# Optimum thickness of a conductor carrying one-sided skin current

**Result.** A wide strip has magnetic field on one face only. At fixed frequency and fixed current, its resistance is least at the thickness $d^*=\pi\delta/2$, where $\delta$ is the skin depth. The resistance there is $\tanh(\pi/2)$ times that of a very thick strip.

## 1. Premises and conventions

- The strip fills $0<z<d$. A parallel metal plane lies on the side $z<0$, across an insulating gap.
- Strip and plane are treated as infinitely wide. All fields depend on $z$ alone, so edge effects are left out.
- Current flows along $x$. The strip carries $K$ per unit width, the plane carries the return current $-K$, and there is no other source of magnetic field.
- The metal is ohmic, $E=\rho J$, with uniform resistivity $\rho$ and permeability $\mu_0$. Displacement current is neglected.
- Time dependence is $e^{+i\omega t}$, and phasors are peak amplitudes.

The resistance per square $R$ of the strip is defined by its time-averaged loss per unit area,
$$p=\tfrac12 R\,|K|^2 .$$

## 2. Why the field is on one face only

With $E=E_x(z)$ and $H=H_y(z)$, Ampère's law reads
$$-\frac{dH}{dz}=J .$$
A current sheet $K$ therefore makes $H$ drop by $K$ as $z$ increases through it. By symmetry the sheet alone gives $+K/2$ below itself and $-K/2$ above. Add the contributions of strip and plane:

- above the strip: $-K/2+K/2=0$;
- in the gap: $+K/2+K/2=K$;
- below the plane: $+K/2-K/2=0$.

A thick conductor is a stack of such sheets, so the same sums hold outside it. The boundary values for the strip are
$$H(0)=K,\qquad H(d)=0 .$$

The plane likewise has field $K$ on its gap face and zero on its far face, whatever $d$ is. Its loss does not depend on $d$. The thickness that minimises the strip's loss therefore also minimises the total loss.

## 3. Field and current in the strip

Faraday's law reads $dE/dz=-i\omega\mu_0H$. Differentiate Ampère's law and insert $J=E/\rho$:
$$\frac{d^2H}{dz^2}=-\frac{1}{\rho}\frac{dE}{dz}=\frac{i\omega\mu_0}{\rho}H=k^2H .$$
Since $(1+i)^2=2i$,
$$k=\frac{1+i}{\delta},\qquad \delta=\sqrt{\frac{2\rho}{\omega\mu_0}} .$$
The solution that meets both boundary values is
$$H(z)=K\,\frac{\sinh k(d-z)}{\sinh kd},$$
and Ampère's law gives
$$J(z)=kK\,\frac{\cosh k(d-z)}{\sinh kd}.$$
Check: $\int_0^dJ\,dz=H(0)-H(d)=K$.

## 4. Resistance per square

The loss per unit area is $p=\tfrac12\rho\int_0^d|J|^2dz$. Let $s=d-z$ and $u=2d/\delta$. For real $a$,
$$|\cosh(1+i)a|^2=\tfrac12(\cosh2a+\cos2a),$$
$$|\sinh(1+i)a|^2=\tfrac12(\cosh2a-\cos2a).$$
The first identity, with $a=s/\delta$, gives
$$\int_0^d|\cosh ks|^2ds=\frac{\delta}{4}(\sinh u+\sin u).$$
The second, with $a=d/\delta$, gives
$$|\sinh kd|^2=\tfrac12(\cosh u-\cos u).$$
With $|k|^2=2/\delta^2$,
$$p=\frac{\rho|K|^2}{2}\cdot\frac{2}{\delta^2}\cdot\frac{\delta}{4}\cdot\frac{2(\sinh u+\sin u)}{\cosh u-\cos u}.$$
Comparison with the definition of $R$ yields
$$\boxed{R=\frac{\rho}{\delta}F(u),\quad F(u)=\frac{\sinh u+\sin u}{\cosh u-\cos u},\quad u=\frac{2d}{\delta}}$$

**Limits.**

- Thin strip, $u\to0$: the numerator tends to $2u$ and the denominator to $u^2$. Hence $F\to2/u=\delta/d$ and $R\to\rho/d$, the direct-current value.
- Thick strip, $u\to\infty$: the hyperbolic terms dominate and $F\to1$. Hence $R\to R_\infty=\rho/\delta$.

## 5. The minimum

Hold $\omega$, $\rho$ and $K$ fixed and vary $d$. Then $\delta$ is fixed, and $R$ varies through $F(u)$.

The derivative of the denominator equals the numerator, so
$$F'(u)=\frac{(\cosh u+\cos u)(\cosh u-\cos u)-(\sinh u+\sin u)^2}{(\cosh u-\cos u)^2}.$$
Expand the top:
$$\cosh^2u-\sinh^2u-(\cos^2u+\sin^2u)-2\sinh u\sin u=-2\sinh u\sin u .$$
Therefore
$$F'(u)=-\frac{2\sinh u\,\sin u}{(\cosh u-\cos u)^2}.$$

For $u>0$ the sign of $F'$ is that of $-\sin u$. So $F$ falls on $(0,\pi)$, rises on $(\pi,2\pi)$, and repeats this pattern. The minima lie at $u=(2m+1)\pi$ with $m=0,1,2,\dots$

At a minimum $\sin u=0$ and $\cos u=-1$, so
$$F=\frac{\sinh u}{\cosh u+1}=\tanh\frac u2 .$$
This value increases with $u$. The first minimum is therefore the lowest of all, and $u=\pi$ gives
$$\boxed{d^*=\frac{\pi}{2}\delta,\qquad R_{\min}=R_\infty\tanh\frac{\pi}{2}}$$
The factor is $\tanh(\pi/2)=0.917$, a reduction of 8.3 % against a very thick strip.

A shallow dip below the thick-strip value surrounds $d^*$ when $R/R_\infty$ is plotted against $d/\delta$ at fixed $\omega$ and $\rho$. For thin strips the full result lies close to the direct-current value $\rho/d$, which keeps falling with thickness where the full result turns upward.

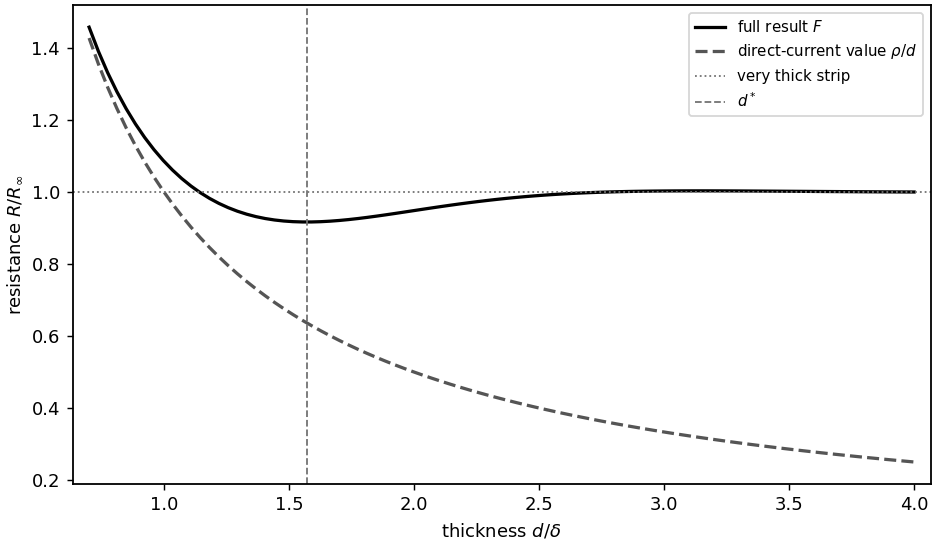

Since $\delta\propto\omega^{-1/2}$, the optimum thickness also scales as $\omega^{-1/2}$.

## 6. Why extra metal can raise the loss

Define the surface impedance at the gap face:
$$Z=\frac{E(0)}{K}=\frac{\rho J(0)}{K}=\rho k\coth kd .$$
The identity
$$\coth\frac{(1+i)u}{2}=\frac{\sinh u-i\sin u}{\cosh u-\cos u}$$
gives $\mathrm{Re}\,Z=(\rho/\delta)F(u)=R$, in agreement with the loss integral.

Differentiate with respect to thickness and use $J(d)=kK/\sinh kd$:
$$\frac{dZ}{dd}=-\frac{\rho k^2}{\sinh^2kd}=-\rho\left[\frac{J(d)}{K}\right]^2 .$$
Let $\varphi$ be the phase of the outer-face current density $J(d)$ relative to $K$. The real part is
$$\frac{dR}{dd}=-\rho\left|\frac{J(d)}{K}\right|^2\cos2\varphi .$$

At $d=d^*$, $\sinh[(1+i)\pi/2]=i\cosh(\pi/2)$, so
$$\frac{J(d^*)}{K}=\frac{1-i}{\delta\cosh(\pi/2)},\qquad \varphi=-\frac{\pi}{4}.$$

In a very thin strip $\varphi\to0$, and added metal lowers $R$. At the optimum the outer current lags the total current by one eighth of a period. Just beyond it the lag is larger, $\cos2\varphi$ is negative, and added metal raises $R$.

## 7. Tolerance and break-even thickness

**Near the optimum.** Differentiate $F'$ once more at $u=\pi$. The term that contains $\sin\pi$ vanishes, which leaves
$$F''(\pi)=\frac{2\sinh\pi}{(1+\cosh\pi)^2}.$$
Write $d=d^*(1+\epsilon)$, so that $u-\pi=\pi\epsilon$. Divide the Taylor expansion by $F(\pi)=\sinh\pi/(1+\cosh\pi)$:
$$\frac{R}{R_{\min}}=1+\frac{\pi^2}{1+\cosh\pi}\,\epsilon^2+O(\epsilon^3).$$
The coefficient of $\epsilon^2$ is 0.784. A thickness error enters at second order.

**Equal to thick metal.** Setting $F=1$ gives $\sinh u+\sin u=\cosh u-\cos u$, or
$$\sin u+\cos u=e^{-u}.$$
On $(0,\pi)$, $F$ falls from infinity to a value below 1. On $(\pi,2\pi)$ it rises to $\coth\pi>1$. Each interval thus holds one root:
$$u_1=2.284,\qquad u_2=5.501.$$
For $1.14\,\delta<d<2.75\,\delta$ the strip has less resistance than a very thick one.

## 8. Illustration: top-metal strip over a metal plane at 2 GHz

Take a model top metal with assumed resistivity $\rho=30$ nΩ m. The results below belong to this model. With $\omega=2\pi f$,
$$\delta=\sqrt{\frac{\rho}{\pi f\mu_0}}=1.95\ \text{µm},$$
$$d^*=\frac{\pi\delta}{2}=3.06\ \text{µm}.$$
The thick-strip value is $R_\infty=\rho/\delta=15.4$ mΩ per square. The formula for $R$ gives:

| $d/\delta$ | $d$ (µm) | $R$ (mΩ per square) |
|---|---|---|
| 1/2 | 0.975 | 31.0 |
| 1 | 1.95 | 16.7 |
| $\pi/2$ | 3.06 | 14.1 |
| 2 | 3.90 | 14.6 |
| $\infty$ | $\infty$ | 15.4 |

Let the plane be of the same metal and very thick. By mirror symmetry it adds $R_\infty$ per square. The loop resistance with the optimum strip is then
$$R_\infty\left(1+\tanh\frac{\pi}{2}\right)=29.5\ \text{mΩ per square},$$
against $2R_\infty=30.8$ mΩ per square with a very thick strip. The loop resistance falls by 4.1 %, half the relative reduction in the strip alone.